Capacitive energy floor of a full-barrier voltage write: comments on E = ε d (Δ kT)² / (2 ξ² A)

The symbols. A CoFeB free layer of area A adjoins the MgO side of an MgO/HfO₂ barrier of total thickness d. At zero voltage its reversal barrier is B = Δ kT. Positive V is the polarity that lowers the barrier, and ξ > 0 is the loss of anisotropy energy per area per unit of mean field V/d. The response is taken as linear, and leakage and built-in fields are set to zero.

"Cancels the barrier". The smallest model has three orientations of the moment: up, in-plane, down. Reversal passes through the in-plane state. Let n = 0, 1, 0 in this order, and let C be the capacitance with the moment up. The free energy at fixed voltage is

G(n, V) = −½ C V² + n (B − ξ A V/d).

The three values coincide when the bracket vanishes:

V_c = B d / (ξ A).

"Stores". G is not the stored energy, because it includes the exchange with the voltage source. The charge is Q = −∂G/∂V = C V + n ξ A/d, and the stored energy is

U = G + Q V = ½ C V² + n B.

With the moment up, U = ½ C V². At V_c the in-plane state still stores B more. The source supplies this as V_c times the extra charge ξ A/d, which equals B. Cancelling the barrier in G therefore does not remove B from U.

"ε" of a composite. With no charge at the MgO/HfO₂ interface and the moment up, the displacement is the same in both layers. Let the layers have thicknesses d₁ (MgO) and d₂ (HfO₂), absolute permittivities ε₁ and ε₂, and fields F₁ and F₂. Then

d₁F₁ + d₂F₂ = V and ε₁F₁ = ε₂F₂,

so that

F₁ = ε₂V / (ε₂d₁ + ε₁d₂),
F₂ = ε₁V / (ε₂d₁ + ε₁d₂).

The charge per area is ε₁F₁ = εV/d, where d/ε = d₁/ε₁ + d₂/ε₂. This series value is the ε of the formula, and C = εA/d.

From V_c to E. The charge at cancellation is

Q_c = C V_c = ε B/ξ,

which does not contain A. Hence

E = ½ Q_c V_c = ε d B² / (2 ξ² A).

"Overall ξ". This coefficient belongs to V/d, not to the field in MgO. A coefficient ξ₁ defined by F₁ must give the same energy change, ξ₁F₁ = ξV/d, so ξ₁ = ξ ε₁/ε. Putting ξ₁ in place of ξ in the formula would multiply E by (ε/ε₁)².

"Floor". A barrier B − ξAV/d that is zero or negative requires V ≥ V_c. Over that range ½CV² increases with V, so its minimum is E. If a source at V_c charges the junction in one step through a series resistance R, it delivers Q_cV_c = 2E, and the resistance turns E into heat. If a constant current charges it over a time τ, the heat is R Q_c²/τ = 2E RC/τ, which tends to zero as τ grows. The work of charging then tends to E.

Numbers. Take T = 300 K, Δ = 60, a disc of diameter 50 nm, 1.5 nm of MgO and 1 nm of HfO₂. The MgO layer is given the compiled bulk static dielectric constant 9.8 (Hong 2013). The HfO₂ layer has an assumed dielectric constant of 20, and the overall coefficient is an assumed ξ = 2 × 10⁻¹³ J/(V m). The results belong to this model:

B = 1.55 eV
ε/ε₀ = 12.3
V_c = 1.58 V
F₁ = 0.795 V/nm, F₂ = 0.390 V/nm

Comparison with the general statement:

Sum of ½ε₁F₁²d₁A and ½ε₂F₂²d₂A: 1.072 × 10⁻¹⁶ J
ε d (Δ kT)² / (2 ξ² A): 1.072 × 10⁻¹⁶ J

The stored energy is 431 times the barrier it cancels. In symbols this ratio is E/B = εV_c/(2ξ).

"Grows as the area shrinks". Fixed Δ at fixed T means fixed B, so the anisotropy energy per area, B/A, must rise as A falls. With ε, d and ξ also fixed, Q_c stays the same while V_c grows as 1/A, and so does E. Halving the area here raises V_c to 3.16 V and E to 2.14 × 10⁻¹⁶ J. If K = B/A is fixed instead, then E = ε d K² A/(2ξ²), which falls with the area, and Δ falls with it.

Shrinking the area raises E as 1/A when Δ is fixed, but lowers it in proportion to A when K is fixed. The plot shows both cases at T = 300 K with the layers and ξ of the example, one with Δ = 60 throughout and the other with K held at its value for the 50 nm disc. The curves cross at the area of that disc, and below it the fixed-Δ curve climbs ever more steeply while the fixed-K line heads towards zero.

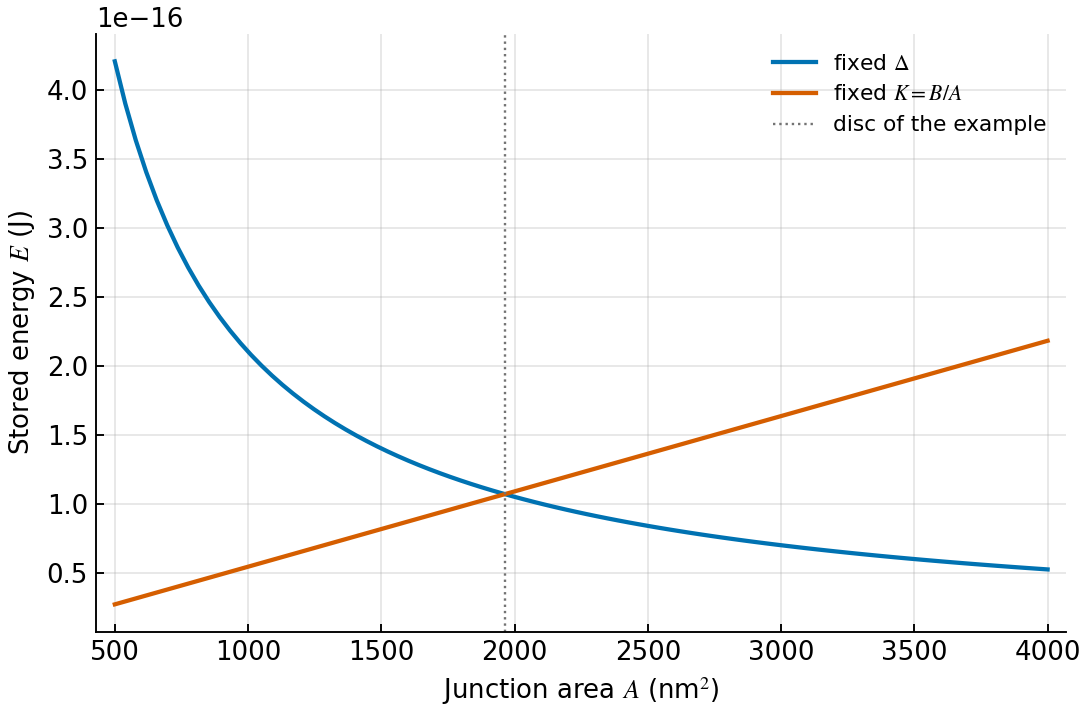

Beyond three states. For a uniformly magnetised layer with uniaxial anisotropy, replace n by sin²θ, where θ is the angle from the normal. The bracket in G is unchanged, so V_c is unchanged. For any number of layers in series, the displacement Q_c/A is common to all, and the energy is ½ (Q_c²/A) Σ dᵢ/εᵢ = Q_c² d/(2εA). Inserting Q_c = εB/ξ returns the same E.